# Telegraph noise: from the Shapiro–Loginov formula to the output of an RC filter

I take $\xi(t)$ to be a Markov process with the two values $\pm a$, where $a>0$. It leaves either value at the same rate $k>0$, so the mean dwell time in a state is $1/k$. The process is stationary, with probability $1/2$ for each value, and its paths are continuous from the right. Angle brackets denote averages. The initial value of any variable driven by $\xi$ is independent of the noise.

## Problem 1. The memory of the noise

*Find the mean of $\xi(t+h)$, for $h\ge0$, given the history up to time $t$. Deduce the correlation function and the spectrum.*

**Solution.** The probabilities $\pi_\pm$ of the two values obey

$$\dot\pi_+=-k\pi_++k\pi_-,\qquad \dot\pi_-=k\pi_+-k\pi_- .$$

Subtracting, I find that $\pi_+-\pi_-$ decays at the rate $2k$. The mean of $\xi$ is $a(\pi_+-\pi_-)$, and by the Markov property the history enters through the present value $\xi(t)$. Hence

$$\langle\xi(t+h)\mid\text{history up to }t\rangle=\xi(t)\,e^{-2kh}.\tag{1}$$

I multiply by $\xi(t)$, use $\xi^2=a^2$ and average. With stationarity this gives, for either sign of the lag $u$,

$$\langle\xi(t+u)\,\xi(t)\rangle=a^2e^{-2k|u|}.$$

I define the spectrum as two-sided and as a function of angular frequency:

$$S(\omega)=\int_{-\infty}^{\infty}a^2e^{-2k|u|}\,e^{i\omega u}\,du=\frac{4ka^2}{4k^2+\omega^2}.\tag{2}$$

The correlation time is $1/(2k)$, half the mean dwell time, and the spectrum falls to half its height at $\omega=2k$.

## Problem 2. The Shapiro–Loginov formula

*Let $F(t)$ depend on the noise up to time $t$ and not on its future. On each finite time interval, let $F$ be continuous and piecewise differentiable, with $F$ and $\dot F$ bounded by constants that are the same for all paths. Find $d\langle\xi F\rangle/dt$.*

**Solution.** I take time derivatives from the right and split the increment of the product into two parts:

$$\xi(t+h)F(t+h)-\xi(t)F(t)=\xi(t+h)\,[F(t+h)-F(t)]+[\xi(t+h)-\xi(t)]\,F(t).$$

Divided by $h$, the first part tends to $\xi\dot F$ on each path as $h\to0^+$. The bound on $\dot F$ lets me exchange this limit with the average, by dominated convergence.

In the second part $F(t)$ is fixed by the history up to $t$. I first average over the future with (1), and then over the history. The result is $(e^{-2kh}-1)\langle\xi F\rangle$, which after division by $h$ tends to $-2k\langle\xi F\rangle$. Adding the two parts gives the Shapiro–Loginov formula,

$$\boxed{\frac{d}{dt}\langle\xi F\rangle=\Big\langle\xi\,\frac{dF}{dt}\Big\rangle-2k\,\langle\xi F\rangle .}\tag{3}$$

The continuity of $F$ cannot be dropped. The choice $F=\xi$ has zero derivative between flips, so the right side would be $-2ka^2$, whereas the left side is the derivative of the constant $a^2$.

## Problem 3. Closed equations for the density

*Let*

$$\dot x=f(x)+g(x)\,\xi(t),\tag{4}$$

*with smooth $f$ and $g$ such that the solutions exist for all $t\ge0$. Find a closed set of equations for the probability density of $x$.*

**Solution.** Between flips, (4) is an ordinary differential equation, and I join its pieces continuously at the flips. For a smooth test function $\phi$ that vanishes outside a bounded interval, $F=\phi(x(t))$ then meets the premises of Problem 2. The chain rule gives

$$\frac{d}{dt}\langle\phi\rangle=\langle f\phi'\rangle+\langle\xi g\phi'\rangle .$$

The last average contains the noise, so I apply (3):

$$\frac{d}{dt}\langle\xi\phi\rangle=\langle\xi f\phi'\rangle+a^2\langle g\phi'\rangle-2k\langle\xi\phi\rangle .$$

Because $\xi^2=a^2$, no new kind of average has appeared. I define

$$P(x,t)=\langle\delta(x-x(t))\rangle,\qquad Q(x,t)=\langle\xi(t)\,\delta(x-x(t))\rangle .$$

Writing the averages as integrals over $P$ and $Q$, integrating by parts and using that $\phi$ is arbitrary, I obtain, in the sense of distributions,

$$\partial_tP=-\partial_x(fP+gQ),\tag{5}$$

$$\partial_tQ=-\partial_x(fQ+a^2gP)-2kQ.\tag{6}$$

Equation (5) is a continuity equation with the probability current $J=fP+gQ$.

The joint densities of $x$ and of the state $\xi=\pm a$ are $P_\pm=\tfrac12(P\pm Q/a)$. Combining (5) and (6) gives

$$\partial_tP_\pm=-\partial_x[(f\pm ag)P_\pm]\mp k(P_+-P_-).$$

Each population is thus carried along by its own velocity field and passes probability to the other at the rate $k$.

## Problem 4. Free motion and the telegrapher equation

*For $\dot x=\xi$ and $x(0)=0$, find an equation for $P$ alone, the mean square displacement and the diffusion coefficient.*

**Solution.** With $f=0$ and $g=1$, equations (5) and (6) read $\partial_tP=-\partial_xQ$ and $\partial_tQ=-a^2\partial_xP-2kQ$. I differentiate the first in time, insert the second and replace $\partial_xQ$ by $-\partial_tP$. This gives the telegrapher equation,

$$\partial_t^2P+2k\,\partial_tP=a^2\,\partial_x^2P.\tag{7}$$

Initially $P=\delta(x)$ and $Q=0$, so $\partial_tP=0$ at $t=0$. Since the speed is $a$, the density vanishes for $|x|>at$. The paths that have not yet flipped put a weight $\tfrac12e^{-kt}$ at each of the fronts $x=\pm at$.

For the second moment I use (3) with $F=x$:

$$\frac{d}{dt}\langle\xi x\rangle=a^2-2k\langle\xi x\rangle,\qquad\text{so}\qquad\langle\xi x\rangle=\frac{a^2}{2k}\left(1-e^{-2kt}\right).$$

Integrating $d\langle x^2\rangle/dt=2\langle\xi x\rangle$, I find

$$\langle x^2\rangle=\frac{a^2}{k}\left[t-\frac{1-e^{-2kt}}{2k}\right].$$

The leading term for $kt\ll1$ is $a^2t^2$. For $kt\gg1$ it is $2Dt$, with

$$D=\frac{a^2}{2k}.\tag{8}$$

The same $D$ governs the whole distribution in the white-noise limit, which I define as $k\to\infty$ with $a^2=2kD$ and $D$ fixed. The Fourier transform of (7) is the equation of a damped oscillator, and its solution with my initial conditions is

$$\langle e^{iqx}\rangle=e^{-kt}\left[\cosh\kappa t+\frac{k}{\kappa}\sinh\kappa t\right],\qquad\kappa=\sqrt{k^2-a^2q^2}.$$

At fixed $q$ I have $k/\kappa\to1$ and $k-\kappa=2kDq^2/(k+\kappa)\to Dq^2$. For $t>0$ the transform therefore tends to $e^{-Dq^2t}$, that of a Gaussian of variance $2Dt$.

## Problem 5. The stationary density

*Let $g$ have no zero on an interval $[x_-,x_+]$, and put $v_\pm=f\pm a|g|$. Suppose that $v_+$ is positive on the interval except for a simple zero at $x_+$, and that $v_-$ is negative except for a simple zero at $x_-$. Find the stationary density on this interval, its behaviour at the ends and its white-noise limit.*

**Solution.** Reversing the sign of $\xi$ leaves its statistics unchanged, so I can calculate with $g>0$ and write $|g|$ in the result. At each end one velocity vanishes and the other points inward, so a path that starts in the interval stays there. Inside, $a^2g^2-f^2=-v_+v_-$ is positive.

The probability between $x_-$ and $x$ changes at the rate $-J(x)$, because nothing crosses $x_-$. In a stationary state $J$ must therefore vanish:

$$Q=-\frac{f}{g}\,P.\tag{9}$$

I insert this into the stationary form of (6):

$$\frac{d}{dx}\left[\frac{a^2g^2-f^2}{g}\,P\right]=\frac{2kf}{g}\,P.$$

If I call the bracket $W$, this says $W'/W=2kf/(a^2g^2-f^2)$. One integration gives

$$\boxed{P_{\rm st}(x)=N\,\frac{|g|}{a^2g^2-f^2}\,\exp\left[2k\int^x\frac{f\,dx'}{a^2g^2-f^2}\right]}\tag{10}$$

for $x_-<x<x_+$, with $P_{\rm st}=0$ outside. The constant $N$ is fixed by normalisation.

To examine the ends I rewrite the integrand:

$$\frac{2f}{a^2g^2-f^2}=-\frac1{v_+}-\frac1{v_-}.$$

Let $\lambda_\pm=-v_\pm'(x_\pm)$, which are positive by the premises. Near $x_+$ I have $v_+\simeq\lambda_+(x_+-x)$, so the exponential in (10) behaves as $(x_+-x)^{k/\lambda_+}$, while the prefactor has a simple pole. The same argument holds at $x_-$, and so

$$P_{\rm st}\propto|x-x_\pm|^{\,k/\lambda_\pm-1}\qquad\text{as }x\to x_\pm.\tag{11}$$

Both exponents exceed $-1$, so (10) can be normalised for every $k>0$. The density diverges at an end if the dwell time $1/k$ is longer than the relaxation time $1/\lambda_\pm$ towards that end. It vanishes there if the dwell time is shorter.

As a dimensionless example with multiplicative noise I take $f=1-2x$, $g=x$ and $a=1$. Then $v_+=1-x$ and $v_-=1-3x$, the support is $[1/3,1]$, and (10) becomes

$$P_{\rm st}\propto x\,(1-x)^{k-1}\,(3x-1)^{k/3-1}.$$

For $1<k<3$ this diverges at the lower end and vanishes at the upper end.

Finally I put $a^2=2kD$ in (10) and let $k\to\infty$ at fixed $x$ with $g\ne0$. Up to normalisation,

$$P_{\rm st}\to\frac1{|g|}\exp\left[\int^x\frac{f\,dx'}{Dg^2}\right].$$

This function satisfies $fP-Dg\,(gP)'=0$. That is the condition of zero current in the Fokker–Planck equation for $\dot x=f+g\eta$, read in the Stratonovich sense, with Gaussian white noise of correlation $\langle\eta(t)\eta(t')\rangle=2D\,\delta(t-t')$.

## Problem 6. An RC filter driven by a MOSFET trap

*In a model MOSFET at fixed bias, a single oxide trap captures and emits a carrier at the same rate $k$, and the drain current jumps between two levels $\Delta I$ apart. An ideal current-to-voltage converter of transimpedance $R_T$ passes the signal to a series resistor $R$ followed by a capacitor $C$ to ground. The trap is the model's sole source of noise, and the output is unloaded. Find the stationary distribution of the capacitor voltage and the condition for it to be bimodal.*

**Solution.** I measure the input and output voltages from the midpoint of the two input levels. The input is then $\xi(t)$ with $a=R_T\Delta I/2$. The current through the resistor charges the capacitor, so the output $V$ obeys

$$\tau\dot V=-V+\xi,\qquad\tau=RC.$$

The initial voltage enters the solution through a term $V(0)e^{-t/\tau}$, so every initial condition leads to the same stationary distribution.

This is (4) with $f=-V/\tau$ and $g=1/\tau$. The velocities $v_\pm=(\pm a-V)/\tau$ meet the premises of Problem 5 on $[-a,a]$, with $\lambda_\pm=1/\tau$. Up to a constant, the exponent in (10) is

$$-2k\tau\int^V\frac{V'\,dV'}{a^2-V'^2}=k\tau\ln(a^2-V^2),$$

and the prefactor is proportional to $1/(a^2-V^2)$. I introduce $y=V/a$ and $\mu=kRC$. Euler's beta integral gives $\int_{-1}^1(1-y^2)^{\mu-1}dy=\sqrt\pi\,\Gamma(\mu)/\Gamma(\mu+\tfrac12)$, so the density of $y$ is

$$\boxed{p(y)=\frac{\Gamma(\mu+\frac12)}{\sqrt\pi\,\Gamma(\mu)}\,(1-y^2)^{\mu-1},\qquad|y|<1.}\tag{12}$$

Its end exponents agree with (11). Its logarithmic slope, $p'/p=2(1-\mu)\,y/(1-y^2)$, separates three cases:

- For $kRC<1$ the density has a minimum at $V=0$ and integrable divergences at $V=\pm a$: it is **bimodal**.
- For $kRC=1$ it is uniform between $-a$ and $a$.
- For $kRC>1$ it has a single maximum at $V=0$ and vanishes at both ends.

At the threshold, the filter's corner angular frequency $1/(RC)$ equals $k$, which is half the corner $2k$ of the spectrum (2).

I can also get the moments directly from (3). With $m_n=\langle y^n\rangle$ and $c_n=\langle\xi y^n\rangle/a$, I find for $n\ge2$

$$\tau\dot m_n=n\,(c_{n-1}-m_n),\qquad\tau\dot c_{n-1}=(n-1)(m_{n-2}-c_{n-1})-2\mu\,c_{n-1}.$$

In the stationary state these give $m_n=(n-1)\,m_{n-2}/(n-1+2\mu)$. Starting from $m_0=1$,

$$\langle V^2\rangle=\frac{a^2}{1+2\mu},\qquad\langle V^4\rangle=\frac{3a^4}{(1+2\mu)(3+2\mu)}.\tag{13}$$

These are the moments of (12). The variance also equals the integral of $S(\omega)/(1+\omega^2\tau^2)$ over $d\omega/2\pi$. It passes smoothly through $\mu=1$, where the shape of the density changes.

## Problem 7. Reading the trap through the filter

*A comparator reports the trap state from the sign of $V$. Find the stationary probability $\varepsilon$ that it is wrong. Then evaluate the model for the assumed parameters $k$ = 1000 s⁻¹, $\Delta I$ = 40 nA and $R_T$ = 200 kΩ, with a given filter resistance $R$ = 50 kΩ. Which capacitances give a bimodal output, and which keep $\varepsilon$ at or below 5 %?*

**Solution.** For the filter, (9) reads $Q=VP$. The joint densities of $y$ and the trap state are therefore

$$p_\pm(y)=\tfrac12(1\pm y)\,p(y).$$

The comparator is wrong when $y>0$ and $\xi=-a$, or when $y<0$ and $\xi=+a$. The two events are equally probable, so $\varepsilon=\int_0^1(1-y)\,p(y)\,dy$. Using $\int_0^1y\,(1-y^2)^{\mu-1}dy=1/(2\mu)$ and $\mu\Gamma(\mu)=\Gamma(\mu+1)$, I obtain

$$\varepsilon=\frac12\left[1-\frac{\Gamma(\mu+\frac12)}{\sqrt\pi\,\Gamma(\mu+1)}\right].\tag{14}$$

The logarithmic derivative of the ratio of gamma functions is $\psi(\mu+\tfrac12)-\psi(\mu+1)$, where $\psi$ is the digamma function. This is negative because $\psi$ increases on the positive axis, so $\varepsilon$ grows with $\mu$. Since $\psi(1)-\psi(\tfrac12)=2\ln2$, the first-order term at small $\mu$ is $\varepsilon\simeq\mu\ln2$. It equals the flip rate $k$ times the delay $RC\ln2$ that a settled output needs to reach zero after a flip.

With the assumed parameters the input amplitude is $a$ = 4 mV and the mean dwell time is 1 ms. For four chosen capacitances, (12), (13) and (14) give:

| $C$ (nF) | $\mu=kRC$ | Shape of the density | $\sqrt{\langle V^2\rangle}$ (mV) | $\varepsilon$ (%) |
|---|---|---|---|---|
| 2 | 0.1 | bimodal | 3.65 | 5.84 |
| 10 | 0.5 | bimodal | 2.83 | 18.2 |
| 20 | 1.0 | uniform | 2.31 | 25 |
| 80 | 4.0 | single peak | 1.33 | 36.3 |

The output of the model is bimodal for capacitances below $C_c=1/(kR)$ = 20 nF. At $C_c$ the root-mean-square voltage is $a/\sqrt3$, and the comparator is wrong a quarter of the time.

The two peaks at the input levels give way to a single peak at $V=0$ as $C$ grows through $C_c$, where the density is flat. I plot the density (12) of $y=V/a$ for the four capacitances of the table, with $k$ = 1000 s⁻¹ and $R$ = 50 kΩ held fixed. The curves stop just short of $y=\pm1$, where the two bimodal densities diverge.

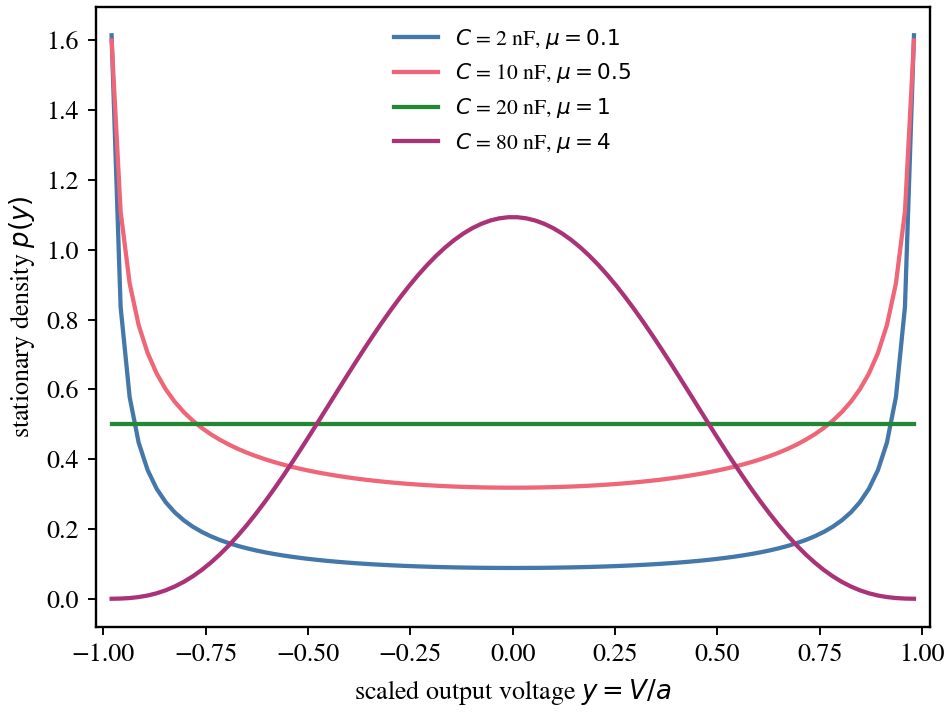

For the error limit I solve (14) numerically and find $\mu$ = 0.0834. Because $\varepsilon$ grows with $\mu$, the error stays at or below 5 % for capacitances up to 1.67 nF, which is less than a tenth of the capacitance at which the two peaks disappear.